# The Coulomb shadow cone and the flux at its edge

**Student:** You say that the first atom of a crystal row hides the second one from an aligned ion beam. State the claim in full, so that I can attack it.

**Lecturer:** A parallel, uniform beam of ions with kinetic energy $E$ and nuclear charge $Z_1e$ passes one atom of nuclear charge $Z_2e$. Call the line through the atom along the beam the axis. Put a plane perpendicular to the axis at distance $d$ behind the atom, and let $r$ be the distance from the axis on that plane. Then no ion lands inside the radius

$$R_c=2\sqrt{\frac{Cd}{E}},\qquad C=\frac{Z_1Z_2e^2}{4\pi\varepsilon_0}.$$

Outside it, the flux divided by that of the incident beam is

$$f(r)=\frac12\left[\frac rq+\frac qr\right],\qquad q=\sqrt{r^2-R_c^2}.$$

I use SI units. In Gaussian units $C$ reads $Z_1Z_2e^2$.

**Student:** And the premises?

**Lecturer:** There are four.

1. The ions follow classical, nonrelativistic paths, so $M_1v^2=2E$ for ion mass $M_1$ and speed $v$.
2. Ion and atom repel each other as bare point charges, with potential energy $C/s$ at separation $s$.
3. The atom is at rest when the ion arrives.
4. Deflections are small, and the distances from the axis that we consider are small compared with $d$.

## The kick from one atom

**Student:** Start with the deflection. The force changes along the path, and the path depends on the force. How do you escape the circle?

**Lecturer:** I work to first order in $C$. The force already carries one factor $C$, so I may evaluate it on the undisturbed path: a straight line at distance $b$ from the axis, with $z=vt$ and the atom at $z=0$. Here $b$ is the impact parameter. The separation is $s=\sqrt{b^2+z^2}$, and the force component away from the axis is

$$F_\perp=\frac{C}{s^2}\,\frac bs=\frac{Cb}{(b^2+z^2)^{3/2}}.$$

**Student:** The atom recoils. Its mass should appear.

**Lecturer:** Its recoil is caused by the same force, so its displacement is proportional to $C$. That displacement changes the force by a term of order $C^2$, which the first-order calculation drops. The same holds for the change in the ion's speed along the axis. The mass of the atom therefore doesn't enter at this order.

**Student:** Then integrate the force over time to get the transverse momentum.

**Lecturer:** With $dt=dz/v$,

$$p_\perp=\frac1v\int_{-\infty}^{\infty}\frac{Cb\,dz}{(b^2+z^2)^{3/2}}
=\frac{C}{bv}\left[\frac{z}{\sqrt{b^2+z^2}}\right]_{-\infty}^{\infty}=\frac{2C}{bv}.$$

The forward momentum is $M_1v$. Their ratio is the small deflection angle:

$$\theta(b)=\frac{2C}{bM_1v^2}=\frac{C}{Eb}.$$

**Student:** So you'll now say that the ion lands at $b+\theta d$. I object. That treats the kick as if it happened at one point, while the force acts before and after the atom.

**Lecturer:** Then let's calculate the landing point without that shortcut. Let $x(z)$ be the ion's distance from the axis. Newton's law with $z=vt$ becomes

$$2E\,\frac{d^2x}{dz^2}=\frac{Cb}{(b^2+z^2)^{3/2}},$$

with $x\to b$ and $dx/dz\to0$ as $z\to-\infty$. A kick received at $z$ has the remaining length $d-z$ in which to displace the ion, so integrating twice gives

$$x(d)-b=\frac{C}{2E}\int_{-\infty}^{d}\frac{(d-z)\,b}{(b^2+z^2)^{3/2}}\,dz.$$

An antiderivative of the integrand is

$$\frac{d}{b}\frac{z}{\sqrt{b^2+z^2}}+\frac{b}{\sqrt{b^2+z^2}}.$$

It tends to $-d/b$ at the lower limit. Subtracting this from the value at $z=d$ gives

$$x(d)-b=\frac{C}{2E}\left[\frac{d^2+b^2}{b\sqrt{b^2+d^2}}+\frac db\right]
=\frac{C}{2Eb}\left[d+\sqrt{b^2+d^2}\right].$$

**Student:** That isn't $\theta d$.

**Lecturer:** Divide it by $\theta d=Cd/(Eb)$. The ratio is

$$\frac{d+\sqrt{b^2+d^2}}{2d},\qquad 1\le\frac{d+\sqrt{b^2+d^2}}{2d}\le1+\frac{b^2}{4d^2}.$$

The upper bound follows from $\sqrt{b^2+d^2}\le d+b^2/(2d)$, which you can check by squaring. For $b\ll d$ the ratio tends to one, and the shortcut is justified.

## From impact parameter to landing point

**Student:** Accepted. The landing point is

$$r(b)=b+\frac{Cd}{Eb}.$$

Why should this leave a hole? Ions aimed closer to the atom start nearer to the axis. I'd expect some of them to land near it.

**Lecturer:** They start nearer, but they're also pushed harder. The first term falls as $b$ decreases and the second one rises. Write the sum as a square:

$$r(b)=\left(\sqrt b-\sqrt{\frac{Cd}{Eb}}\right)^2+2\sqrt{\frac{Cd}{E}}.$$

The square is never negative, and it vanishes at $b=\sqrt{Cd/E}$. The smallest landing distance is therefore

$$R_c=2\sqrt{\frac{Cd}{E}},$$

and it belongs to $b=R_c/2$. No value of $b$ gives $r<R_c$, so $f=0$ there.

The landing distance $r(b)$ is plotted here against the impact parameter, both in units of $R_c$, so that one curve serves for every fixed $d$ and $E$. Coming in from large $b$, the curve falls to the shadow edge at $b=R_c/2$ and then rises again, whereas the line for undeflected ions continues down towards the axis.

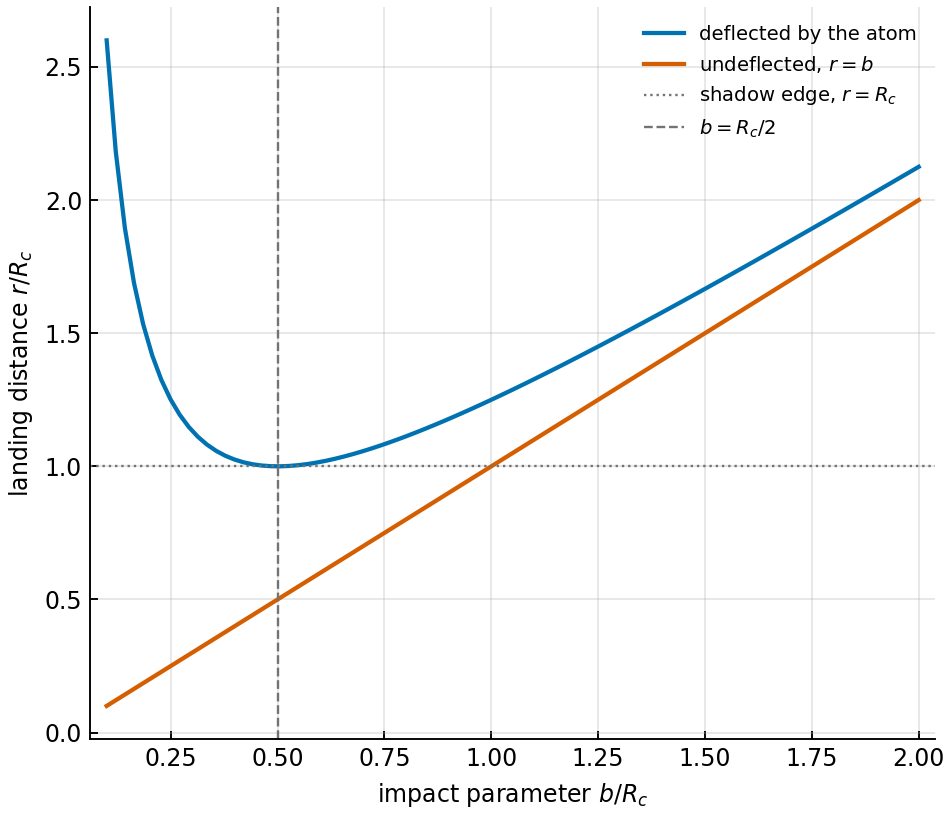

**Student:** Why do you call it a cone, if the radius grows as $\sqrt d$?

**Lecturer:** The name refers to the shadowed region behind the atom. Its boundary in this model is the paraboloid $r^2=4Cd/E$, with $d$ as the running coordinate. Four times the distance gives twice the radius, and four times the energy gives half of it.

## Counting the ions outside

**Student:** Now the flux. The map squeezes rings of the incident beam into other rings. I'd calculate $b\,db/(r\,dr)$ and be done.

**Lecturer:** That's the right weight for one ring. But how many rings of the incident beam reach a given $r$?

**Student:** I'd have said one.

**Lecturer:** Solve the map for $b$. Since $Cd/E=R_c^2/4$,

$$b^2-rb+\frac{R_c^2}{4}=0,\qquad b_\pm=\frac{r\pm q}{2}.$$

For $r>R_c$ both roots are real and positive. An ion from $b_+$ passed far out and was pushed a little. An ion from $b_-$ passed close and was pushed a lot. Both land at the same $r$, so their fluxes add.

**Student:** Add their fluxes, not their amplitudes?

**Lecturer:** Premise 1 makes the ions classical particles, so we count them. Ions that cross the incident ring of area $2\pi b\,db$ land in the ring of area $2\pi r\,|dr|$. With unit incident flux, each root contributes

$$\frac{b}{r}\left|\frac{db}{dr}\right|=\frac{b}{r\,|dr/db|}.$$

**Student:** The derivative is $dr/db=1-R_c^2/(4b^2)$. Inserting those roots will be messy.

**Lecturer:** Use their sum, product and difference:

$$b_++b_-=r,\qquad b_+b_-=\frac{R_c^2}{4},\qquad b_+-b_-=q.$$

At the outer root,

$$\left.\frac{dr}{db}\right|_{b_+}=1-\frac{b_+b_-}{b_+^2}=\frac{b_+-b_-}{b_+}=\frac{q}{b_+}.$$

In the same way the derivative at the inner root is $-q/b_-$. The minus sign says that a smaller $b$ leads to a larger $r$ on this branch. A number of ions can't be negative, which is why the formula has the absolute value. The two contributions are $b_+^2/(rq)$ and $b_-^2/(rq)$.

**Student:** Let me finish it. The squares add up to

$$b_+^2+b_-^2=\frac{(r+q)^2+(r-q)^2}{4}=\frac{r^2+q^2}{2},$$

so

$$f(r)=\frac{b_+^2+b_-^2}{rq}=\frac{r^2+q^2}{2rq}=\frac12\left[\frac rq+\frac qr\right].$$

**Lecturer:** And that's the stated result. It also shows that the flux outside exceeds that of the incident beam at every finite $r>R_c$:

$$f(r)-1=\frac{(r-q)^2}{2rq}>0,$$

because $q<r$.

## Is the small-angle premise consistent?

**Student:** I have a complaint about the inner branch. When $b_-$ becomes small, $\theta=C/(Eb_-)$ becomes large. You've used a small-angle formula for ions that are deflected strongly.

**Lecturer:** Let's see how strongly. From $C/E=b_+b_-/d$ we get

$$\theta(b_-)=\frac{b_+}{d},\qquad \theta(b_+)=\frac{b_-}{d}.$$

Both roots are smaller than $r$, because they're positive and add up to $r$. Hence both angles are smaller than $r/d$.

**Student:** So if I look at a place with $r\ll d$, then every ion that the map sends there has a small deflection?

**Lecturer:** Yes. The condition $b\ll d$, which we needed for the shortcut, follows from $r\ll d$ as well. One condition covers both branches. At the edge the two roots coincide at $R_c/2$, and the deflection is $R_c/(2d)$. The edge therefore lies within the premises if $R_c\ll d$.

**Student:** What about the electrons? They screen the nucleus.

**Lecturer:** Premise 2 leaves them out, but we can find the direction of their effect. Let the potential energy be $C\phi(s)/s$, where $\phi(0)=1$ and $\phi$ is smooth, positive, decreasing and convex. The radial force is

$$\frac{C}{s^2}\left[\phi(s)-s\phi'(s)\right].$$

The bracket is the height at which the tangent to $\phi$ at $s$ meets the vertical axis. A convex curve lies on or above its tangents, so the bracket is at most $\phi(0)=1$. It's also positive, since $\phi>0$ and $\phi'\le0$.

**Student:** Then the push is nowhere stronger than the bare Coulomb push.

**Lecturer:** Right. For each $b$ the first-order landing distance is no larger than before, and so neither is its minimum. For this class of screening functions, the bare Coulomb radius is an upper bound on the shadow radius in the same first-order, small-angle treatment.

## The infinite flux at the edge

**Student:** Here's my strongest objection. At $r=R_c$ we have $q=0$, and your flux is infinite. A finite beam can't do that.

**Lecturer:** A flux is a number per area, so ask how many ions fall into a finite area. First look at how $f$ grows. Put $r=R_c+\delta$ with $0<\delta\ll R_c$. Then $q^2=\delta(2R_c+\delta)\approx2R_c\delta$, the term $q/r$ tends to zero, and

$$f\approx\frac{R_c}{2\sqrt{2R_c\delta}}=\sqrt{\frac{R_c}{8\delta}}.$$

An inverse square root has a finite integral down to $\delta=0$.

**Student:** Where does the pile-up come from?

**Lecturer:** From the minimum of $r(b)$. There $dr/db=0$, so a narrow band of impact parameters around $R_c/2$ lands in a much narrower band of $r$.

**Student:** Give me the finite number, then. How many ions land between $R_c$ and some larger radius $R$?

**Lecturer:** We needn't integrate $f$. The ions that land there are those with $b_-(R)<b<b_+(R)$. For unit incident flux their number per unit time is the area of that incident ring:

$$N(R)=\pi\left(b_+^2-b_-^2\right)=\pi(b_++b_-)(b_+-b_-)=\pi R\,q(R).$$

The area on which they land is $\pi(R^2-R_c^2)=\pi q(R)^2$. The mean flux in this annulus is

$$\bar f(R)=\frac{N(R)}{\pi q(R)^2}=\frac{R}{q(R)}=\frac{R}{\sqrt{R^2-R_c^2}}.$$

It's finite for every $R>R_c$ and greater than one.

**Student:** Then the annulus should receive what the shadow has lost. The excess outside must add up to the full shadow area $\pi R_c^2$.

**Lecturer:** Test that. The excess up to $R$ is the number received minus the annulus area:

$$\pi Rq-\pi(R^2-R_c^2).$$

For $R\gg R_c$ we have $q\approx R-R_c^2/(2R)$, so the excess tends to

$$\pi R_c^2-\frac{\pi R_c^2}{2}=\frac{\pi R_c^2}{2}.$$

**Student:** Half of the ions are missing!

**Lecturer:** They've crossed the circle of radius $R$. An ion that starts near $b=R$ is displaced outward by $R_c^2/(4R)$. Multiply this by the circumference $2\pi R$, and you get an area of $\pi R_c^2/2$. The displacement falls as $1/R$ while the circumference grows as $R$, so the product doesn't fade as $R$ increases. The ions that start inside $b_-(R)$ also leave, but their area $\pi b_-^2$ tends to zero. So half of the shadow's ions appear as excess flux outside the edge, and the other half is the outward drift through a distant circle. To stay within the premises, choose $R_c\ll R\ll d$.

**Student:** And what does the second atom feel?

**Lecturer:** Suppose that a close encounter needs an ion to hit a small disc around the second nucleus, small enough that $f$ hardly varies across it. If the nucleus is displaced from the axis by $r$, its encounter rate is $f(r)$ times the rate without the first atom. On the axis the rate is zero. If its position is spread evenly over the annulus from $R_c$ to $R$, the mean factor is $\bar f(R)$.

## Helium ions along a germanium ⟨111⟩ row

**Student:** Put numbers in: 400 keV He ions, aligned with ⟨111⟩ in Ge.

**Lecturer:** The nuclear charges are $Z_1=2$ and $Z_2=$ 32. For the spacing I take a model crystal with the diamond structure and an assumed cube edge $a=$ 5.7 Å. Its atoms on a ⟨111⟩ line sit at $0$ and $\sqrt3a/4$, and the pattern repeats after $\sqrt3a$. The gaps alternate between

$$d_1=\frac{\sqrt3}{4}a,\qquad d_2=\frac{3\sqrt3}{4}a.$$

Which gap comes first depends on where the surface cuts the row.

**Student:** Then I want both.

**Lecturer:** Inserting them into $R_c=2\sqrt{Cd/E}$ gives:

| Quantity | Short gap first | Long gap first |
|---|---|---|
| Distance $d$ (Å) | 2.47 | 7.40 |
| Shadow radius $R_c$ (Å) | 0.151 | 0.261 |
| Impact parameter at the edge, $R_c/2$ (Å) | 0.0754 | 0.131 |
| Deflection at the edge, $R_c/(2d)$ (rad) | 0.0306 | 0.0176 |

The long gap is three times the short one, so its shadow radius is larger by $\sqrt3$.

**Student:** And my objection about the kick at one point?

**Lecturer:** For the short gap, I minimised $b$ plus the full first-order displacement instead. The radius grows by 0.012 percent.

**Student:** Last, the enhancement.

**Lecturer:** Take a second nucleus at $r=$ 1.1 $R_c$. The flux there is $f=$ 1.41 times the incident flux. Averaged over the annulus from $R_c$ to this radius, the factor is $\bar f=$ 2.40. Both factors depend on $r/R_c$ alone, so they're the same for the two gaps. In the short-gap case the whole annulus is 0.0151 Å wide. These are results of the unscreened model with the assumed cube edge: a second nucleus on the axis is hidden, while one displaced into this annulus meets, on average, 2.40 times the incident flux.